# Appendix: Two-centre integrals for any pair of shells, with the f tables

## Conventions and result

Orbital $|lm\rangle$ sits at the origin and orbital $|l'm'\rangle$ at $\mathbf R=R\,\hat{\mathbf n}$, with $\hat{\mathbf n}=(n_x,n_y,n_z)=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$. Each is a radial function times a spherical harmonic $Y_{lm}$ with the Condon–Shortley phase, referred to common axes. The Hamiltonian $H$ holds the kinetic energy and spherical potentials on these two sites. Spin–orbit coupling is left out, and each spin is treated separately.

With $\hbar=1$, the rotation $e^{-i\phi L_z}e^{-i\theta L_y}$ carries the $z$ axis into $\hat{\mathbf n}$. Its matrix is $D^l_{m\mu}=e^{-im\phi}d^l_{m\mu}(\theta)$, where

$$d^l_{m\mu}(\theta)=\sum_k\frac{(-1)^{k+m-\mu}\sqrt{(l+m)!\,(l-m)!\,(l+\mu)!\,(l-\mu)!}}{(l+\mu-k)!\,k!\,(m-\mu+k)!\,(l-m-k)!}\Big(\cos\tfrac\theta2\Big)^{2l+\mu-m-2k}\Big(\sin\tfrac\theta2\Big)^{m-\mu+2k}$$

and $k$ runs over the integers for which no factorial has a negative argument. The bond integrals $V_{ll'|\mu|}$ are the matrix elements for a bond along $z$, the first index naming the orbital at the origin; $|\mu|=0,1,2,\dots$ is written $\sigma,\pi,\delta,\dots$ The result is

$$E(lm,l'm')=e^{i(m'-m)\phi}\sum_{\mu}d^l_{m\mu}(\theta)\,d^{l'}_{m'\mu}(\theta)\,V_{ll'|\mu|},\qquad |\mu|\le\min(l,l').\tag{1}$$

For real f orbitals, let $F(\mathbf r)$ be the homogeneous cubic polynomial that equals $\sqrt{4\pi/7}$ times the normalised real harmonic on the unit sphere. Then

$$E(s,F)=F(\hat{\mathbf n})\,V_{sf\sigma},\tag{2}$$

$$E(F,p_j)=n_jF\,V_{fp\sigma}+\frac{\partial_jF-3n_jF}{\sqrt6}\,V_{fp\pi}.\tag{3}$$

In (3), $F$ and its derivatives are taken at $\hat{\mathbf n}$, after differentiation with $r^2=x^2+y^2+z^2$. The entries are

| f orbital | $F(\hat{\mathbf n})=E(s,F)/V_{sf\sigma}$ | $\partial_xF$ | $\partial_yF$ | $\partial_zF$ |
|---|---|---|---|---|
| $xyz$ | $\sqrt{15}\,n_xn_yn_z$ | $\sqrt{15}\,n_yn_z$ | $\sqrt{15}\,n_xn_z$ | $\sqrt{15}\,n_xn_y$ |
| $x(5x^2-3r^2)$ | $\tfrac12n_x(5n_x^2-3)$ | $\tfrac12(9n_x^2-3)$ | $-3n_xn_y$ | $-3n_xn_z$ |
| $x(y^2-z^2)$ | $\tfrac{\sqrt{15}}2n_x(n_y^2-n_z^2)$ | $\tfrac{\sqrt{15}}2(n_y^2-n_z^2)$ | $\sqrt{15}\,n_xn_y$ | $-\sqrt{15}\,n_xn_z$ |

Cyclic permutation of $x,y,z$ in the last two rows gives the other four f orbitals.

Inserting the row for $F=x(5x^2-3r^2)$ into (3) with $j=x$ gives coefficients of $V_{fp\sigma}$ and $V_{fp\pi}$ that depend on $n_x$ alone, plotted here from a bond perpendicular to the $x$ axis ($n_x=0$) to one along it ($n_x=1$). Only the $\pi$ term survives at the perpendicular end and only the $\sigma$ term at the other. In between, the $\sigma$ coefficient changes sign at $n_x=\sqrt{3/5}$, just where the $\pi$ coefficient reaches its maximum of 0.490.

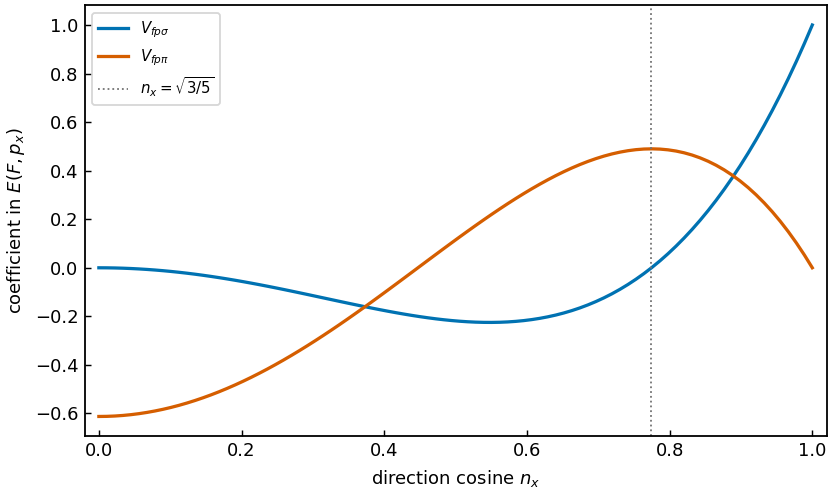

## First derivation: rotation to the bond axis

**General formula.** Define orbitals quantised along the bond by $|l\mu\rangle_{\mathbf n}=\sum_m|lm\rangle D^l_{m\mu}$. Since $D^l$ is unitary, $|lm\rangle=\sum_\mu|l\mu\rangle_{\mathbf n}D^{l*}_{m\mu}$. Inserting this on both sites gives

$$E(lm,l'm')=\sum_{\mu\mu'}D^l_{m\mu}D^{l'*}_{m'\mu'}\;{}_{\mathbf n}\langle l\mu|H|l'\mu'\rangle_{\mathbf n}.$$

$H$ is invariant under rotations about the bond, so the bond-frame element vanishes unless $\mu=\mu'$. Reflection in a plane containing the bond turns $|l\mu\rangle_{\mathbf n}$ into $(-1)^\mu|l,-\mu\rangle_{\mathbf n}$ when the plane is the $x'z'$ plane of the bond frame. The two sign factors cancel, so the elements for $\mu$ and $-\mu$ are equal. What remains is $\sum_\mu D^l_{m\mu}D^{l'*}_{m'\mu}V_{ll'|\mu|}$. Because $d^l$ is real, the phases combine to $e^{i(m'-m)\phi}$, which is (1).

**s–f table.** For $l=0$ and $l'=3$ the sum has the single term $\mu=0$. With $e^{im'\phi}d^3_{m'0}(\theta)=\sqrt{4\pi/7}\,Y_{3m'}(\theta,\phi)$, forming the real combination of the $m'$ gives (2).

**f–p table.** Expand $F$ in real f orbitals of the bond frame.

- The $\sigma$ orbital equals 1 at $\hat{\mathbf n}$ and has no tangential slope there.
- The $\pi$ orbital pointing along a unit vector $\mathbf e\perp\hat{\mathbf n}$ is $\tfrac{\sqrt6}4x'(5z'^2-r^2)$, with $x'$ along $\mathbf e$ and $z'$ along $\hat{\mathbf n}$. It vanishes at $\hat{\mathbf n}$ and has slope $\sqrt6$ along $\mathbf e$.
- Orbitals with $|\mu|\ge2$ have neither value nor slope at $\hat{\mathbf n}$.

The $\sigma$ coefficient of $F$ is therefore $F(\hat{\mathbf n})$, and the $\pi$ coefficient is $\mathbf e\cdot\nabla F/\sqrt6$. The corresponding coefficients of $p_j$ are $n_j$ and $e_j$. Summing over two perpendicular vectors $\mathbf e$, and using Euler's theorem $\hat{\mathbf n}\cdot\nabla F=3F$, gives

$$\sum_{\mathbf e}e_j\,(\mathbf e\cdot\nabla F)=\partial_jF-3n_jF,$$

which yields (3).

## Second derivation: coupling of angular momenta

**General formula.** Let $X(\hat{\mathbf n})$ be the operator from the $l'$ shell to the $l$ shell whose matrix is $E(lm,l'm')$. Expand its dependence on direction:

$$X(\hat{\mathbf n})=\sum_{LM}Y^*_{LM}(\hat{\mathbf n})\,T_{LM}.$$

Rotating the whole pair about the origin leaves the matrix elements unchanged, so the $T_{LM}$ form a spherical tensor of rank $L$. Write $C^{lm}_{l'm'LM}$ for the Clebsch–Gordan coefficient that couples $l'm'$ and $LM$ to $lm$. The Wigner–Eckart theorem gives

$$E(lm,l'm')=\sum_Lt_L\,C^{lm}_{l'm'L,m-m'}\,Y^*_{L,m-m'}(\hat{\mathbf n}).\tag{4}$$

Inversion about the origin maps $\hat{\mathbf n}$ to $-\hat{\mathbf n}$ and multiplies the element by $(-1)^{l+l'}$. Hence $t_L=0$ unless $l+l'+L$ is even.

The constants follow from a bond along $z$, where $Y_{LM}=\delta_{M0}\sqrt{(2L+1)/4\pi}$. There (4) is diagonal and reads

$$V_{ll'|\mu|}=\sum_Lt_L\sqrt{\frac{2L+1}{4\pi}}\;C^{l\mu}_{l'\mu L0}.$$

For even $l+l'+L$ the coefficient does not change when $\mu\to-\mu$, so the label $|\mu|$ is justified. The orthogonality relation $\sum_\mu C^{l\mu}_{l'\mu L0}C^{l\mu}_{l'\mu L'0}=\delta_{LL'}(2l+1)/(2L+1)$ inverts the system. Putting $t_L$ back into (4) gives

$$E(lm,l'm')=\sum_\mu V_{ll'|\mu|}\sum_L\frac{2L+1}{2l+1}\,C^{l\mu}_{l'\mu L0}\,C^{lm}_{l'm'L,m-m'}\sqrt{\frac{4\pi}{2L+1}}\;Y^*_{L,m-m'}(\hat{\mathbf n}).\tag{5}$$

The sum may run over all $L$ allowed by the triangle rule, because terms with odd $l+l'+L$ cancel between $\mu$ and $-\mu$. The square root times $Y^*_{L,m-m'}$ is $D^L_{m-m',0}$. By the Clebsch–Gordan series the inner sum is then $D^l_{m\mu}D^{l'*}_{m'\mu}$, and (5) becomes (1).

**s–f table.** Here $L=3$ is the one allowed value, so $E(s,F)$ is a constant times $F(\hat{\mathbf n})$. For $F=\tfrac12z(5z^2-3r^2)$ and $\hat{\mathbf n}$ along $z$, $F=1$. The constant is $V_{sf\sigma}$, which gives (2).

**f–p table.** The triangle rule and inversion leave $L=2$ and $L=4$, each with one constant. The covariant harmonic polynomials of these degrees that are linear in $F$ and in the p direction are $\partial_jF$ and $x_jF-\tfrac17r^2\partial_jF$. The second is harmonic because $\nabla^2(x_jF)=2\partial_jF$ and $\nabla^2(r^2\partial_jF)=14\,\partial_jF$. On the unit sphere, therefore,

$$E(F,p_j)=A\,n_jF+B\,\partial_jF.$$

Take $\hat{\mathbf n}$ along $z$. The pair $\tfrac12z(5z^2-3r^2)$, $p_z$ gives $A+3B=V_{fp\sigma}$. The pair $\tfrac{\sqrt6}4x(5z^2-r^2)$, $p_x$ gives $\sqrt6\,B=V_{fp\pi}$. Solving for $A$ and $B$ reproduces (3).

## Eu f and O p orbitals in EuO

In rock-salt EuO each Eu site has six O neighbours along the cubic axes at distance $a/2$. The compiled lattice constant $a=$ 5.144 Å (Söllinger 2010) makes this distance 2.57 Å. Put the f orbital on Eu, keep these six neighbours, and give each O orbital the Bloch phase $e^{i\mathbf k\cdot\mathbf R}$. With $q_j=k_ja/2$, (3) gives

$$E_{\mathbf k}\big(x(5x^2-3r^2),p_x\big)=2V_{fp\sigma}\cos q_x-\tfrac{\sqrt6}2V_{fp\pi}(\cos q_y+\cos q_z),$$

$$E_{\mathbf k}\big(x(y^2-z^2),p_x\big)=\tfrac{\sqrt{10}}2V_{fp\pi}(\cos q_y-\cos q_z).$$

The other five f orbitals do not couple to $p_x$ in this model: their $n_xF$ and $\partial_xF$ contain products of different direction cosines, which vanish on the axes. By the same argument $xyz$ couples to none of the three p orbitals.

For a numerical model, assume $V_{fp\sigma}=$ 0.3 eV and $V_{fp\pi}=$ −0.15 eV. The two elements, in eV, are

| $\mathbf k$ | $x(5x^2-3r^2)$ with $p_x$ | $x(y^2-z^2)$ with $p_x$ |
|---|---|---|
| $(0,0,0)$ | 0.967 | 0 |
| $(2\pi/a)(1,0,0)$ | −0.233 | 0 |
| $(2\pi/a)(0,1,0)$ | 0.600 | 0.474 |

## What each route assumes

Both routes assume orbitals of pure $l$ on each site, spherical site potentials, and no contribution to $H$ from a third centre. Neither uses the form of the radial functions, and neither requires orthogonal orbitals. The identity operator has the same symmetries as $H$, so overlap integrals obey (1)–(3) with their own bond values.

The first route uses the finite rotation matrices of both shells, axial symmetry about the bond, and a reflection plane containing it. Its f–p table rests on the value and slope of $F$ at one point of the sphere.

The second route uses rotation of the pair about the origin and inversion. It needs the Wigner–Eckart theorem and the orthogonality of the Clebsch–Gordan coefficients, and it obtains diagonality in $\mu$ as a consequence. Rotation matrices enter at its last step, where the Clebsch–Gordan series converts (5) into (1). Its f tables follow from harmonic polynomials and the bond along $z$, without that step.